# Etching silicon in SiCl₄, with and without hydrogen

Pure SiCl₄ etches hot silicon by Si + SiCl₄ → 2SiCl₂. Does SiCl₂ also cause the loss in hydrogen-diluted feeds, or could hydrogen-bearing silanes? The curves give full equilibrium with solid silicon at 1400 K and 1 atm, from rounded thermochemical data. A allows SiCl₄ as the only silicon gas, B adds the silanes, and C also adds SiCl₂.

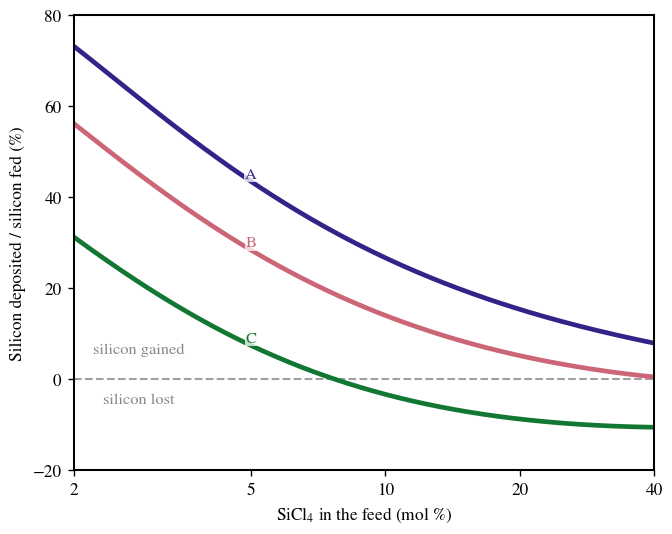

At the right edge, compare B's clearance above the dashed line with C's depth below it. A small data error could push B under too, so the sign of a weighed change would not identify SiCl₂.

Pressure separates the explanations. In pure SiCl₄, etching turns one gas molecule into two, so lower pressure increases the loss. With SiCl₂, this carries over to the 40% feed: at 0.1 atm, C's loss grows from 11% to 24%. Without SiCl₂, each silicon atom etched removes one gas molecule, as in Si + 3SiCl₄ + 2H₂ → 4SiHCl₃. Lower pressure then favours deposition, whatever the data: B rises to 9%.

**Measurement:** pass 40% SiCl₄ in H₂ over excess silicon at 1400 K, at both pressures, and weigh the solid. Halve each flow: unchanged results per SiCl₄ fed support equilibrium. A loss that then grows at low pressure rules out silanes alone.